# Krawtchouk chain: response of mirror transfer to gate settings

## Statement

One electron moves coherently along $N$ quantum dots, with one orbital $|n\rangle$ per dot and its own spin ignored:

$$H=\sum_{n=1}^{N-1}J_n\big(|n\rangle\langle n+1|+|n+1\rangle\langle n|\big)+\delta\sum_{n=1}^{N}\Big(n-\frac{N+1}{2}\Big)|n\rangle\langle n|,$$

where $J_n=\frac{\lambda}{2}\sqrt{n(N-n)}$ and $\lambda>0$. Put $M=N-1$ and $\Omega=\sqrt{\lambda^2+\delta^2}$.

Then $H=\lambda S_x+\delta S_z$ for a fictitious spin $S=M/2$. The levels are $\Omega m$, with $m=-S,\dots,S$. The probability of transfer from dot 1 to dot $N$ is

$$P(t)=\left[\frac{\lambda}{\Omega}\sin\frac{\Omega t}{2\hbar}\right]^{2M}.\tag{1}$$

For $\delta=0$, every state is mirrored at $t_0=\pi\hbar/\lambda$. The level $\lambda(S-k)$ then has components proportional to $\binom{M}{x}^{1/2}K_k(x)$, where $x=n-1$ and the Krawtchouk polynomials are defined by

$$(1+z)^{M-k}(1-z)^k=\sum_{x=0}^{M}\binom{M}{x}K_k(x)z^x.$$

## Question

A model of a gate-tuned GaAs array has 7 dots and $\delta=0$, with assumed values $\lambda$ = 0.1 meV and pitch $d$ = 100 nm. Thus $t_0$ = 20.7 ps. How do the first arrival maximum and the loss $1-P$ respond to each separate change?

- **(a)** All hoppings rise by the fraction $\varepsilon$ = 0.05; readout stays at $t_0$.
- **(b)** A field $\mathcal E$ = 100 V/m along the array gives $\delta=e\mathcal Ed$ = 0.0100 meV; readout is at the new maximum.
- **(c)** The array grows to 9 dots, retuned at the same largest hopping; readout is at the new maximum.

## Reasoning

The end dots are the spin's poles, and transfer is a half turn about the $x$ axis. Missing the target pole by a small angle $\theta$ gives $P=\cos^{2M}(\theta/2)\approx1-M\theta^2/4$.

**(a)** The spin turns faster and arrives earlier by about the fraction $\varepsilon$. At $t_0$ it has overshot by $\pi\varepsilon$, losing about $M\pi^2\varepsilon^2/4$.

**(b)** The axis tilts by $\arctan(\delta/\lambda)$, so the spin misses by twice that angle and loses about $M\delta^2/\lambda^2$. Since $\Omega>\lambda$, the maximum comes earlier, by about the fraction $\delta^2/2\lambda^2$, for either field direction.

**(c)** The central hopping is about $\lambda N/4$. Holding it fixed lengthens the transfer roughly in proportion to $N$, without loss.

## Calculation

Equation (1) gives the arrival times and probabilities:

$$t_a=\frac{t_0}{1+\varepsilon},\qquad P_a=\cos^{2M}\frac{\pi\varepsilon}{2},$$

$$t_b=\frac{t_0}{\sqrt{1+\delta^2/\lambda^2}},\qquad P_b=\Big(1+\frac{\delta^2}{\lambda^2}\Big)^{-M}.$$

For odd $N$ the largest hopping is $J_{\max}=\lambda\sqrt{N^2-1}/4$, here 0.173 meV. With the new $N$,

$$t_c=\frac{\pi\hbar\sqrt{N^2-1}}{4J_{\max}},\qquad P_c=1.$$

| Change | Time shift, estimated (%) | Time shift, calculated (%) | Loss, estimated (%) | Loss, calculated (%) |
|---|---|---|---|---|
| (a) | −5 | −4.76 | 3.70 | 3.64 |
| (b) | −0.500 | −0.496 | 6 | 5.80 |
| (c) | +28.6 | +29.1 | 0 | 0 |

Reading at $t_a$ removes loss (a). No readout time removes loss (b), because $P_b$ is the maximum of (1).

The readout time $t$ is varied in the plot of (1), drawn for the unchanged array ($N$ = 7, $\lambda$ = 0.1 meV, $\delta=0$) and for each separate change. Changes (a) and (c) move the peak to 19.7 ps and 26.7 ps but keep its height at 1, so loss (a) comes only from reading on the falling flank at $t_0$. The field (b) barely moves the peak but lowers it to 0.942.

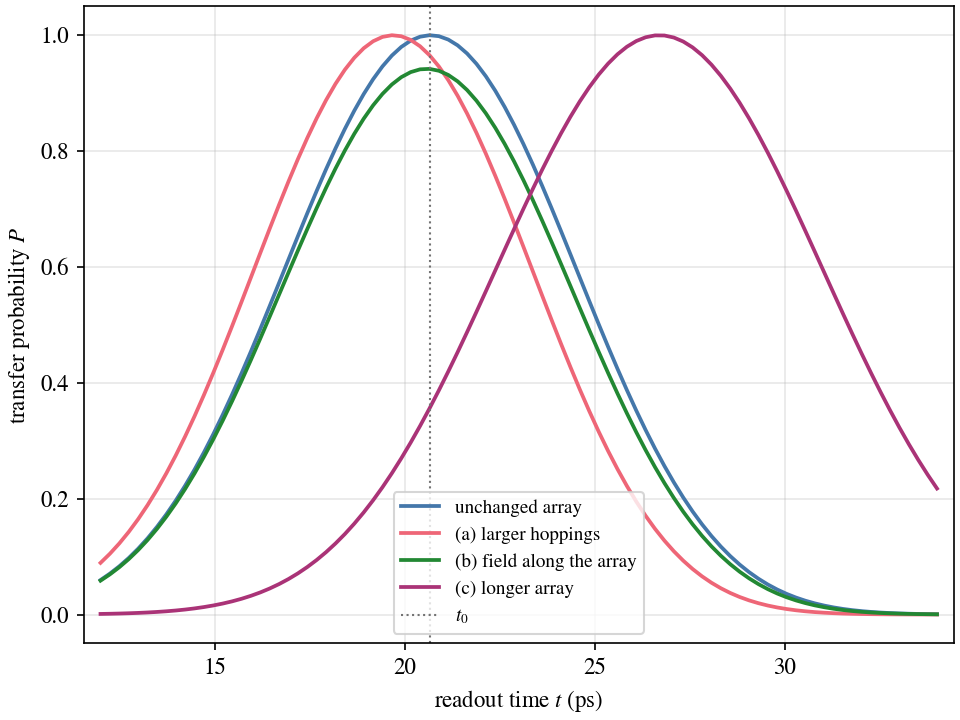

## Proof

Represent $|n\rangle$ by $\binom{M}{x}^{1/2}u^{M-x}v^x$. The operator $S_+=v\partial_u$ sends $|n\rangle$ to $\sqrt{n(N-n)}\,|n+1\rangle$, and $S_-=u\partial_v$ is its adjoint. Hence

$$H=\frac{\lambda}{2}(v\partial_u+u\partial_v)+\frac{\delta}{2}(v\partial_v-u\partial_u)=\lambda S_x+\delta S_z.$$

By the product rule, each linear factor of a polynomial evolves independently, under the matrix

$$h=\frac12\begin{pmatrix}-\delta&\lambda\\ \lambda&\delta\end{pmatrix}$$

in the basis $(u,v)$. Its eigenvalues are $\pm\Omega/2$, so products of $M$ eigenfactors have energies $\Omega m$. For $\delta=0$ these products are $(u+v)^{M-k}(u-v)^k$, whose expansion gives the stated components.

Because $h^2=\Omega^2/4$, the initial state $u^M$ becomes $(au+bv)^M$, with $|a|^2+|b|^2=1$ and $b=-i(\lambda/\Omega)\sin(\Omega t/2\hbar)$. The amplitude on dot $N$ is $b^M$, which proves (1). Defining $\theta$ by $\langle S_z\rangle=S(|b|^2-|a|^2)=S\cos\theta$ gives $|b|=\cos(\theta/2)$.

For $\delta=0$ and $t=t_0$, $u\to-iv$ and $v\to-iu$, so $|n\rangle\to(-i)^M|N+1-n\rangle$.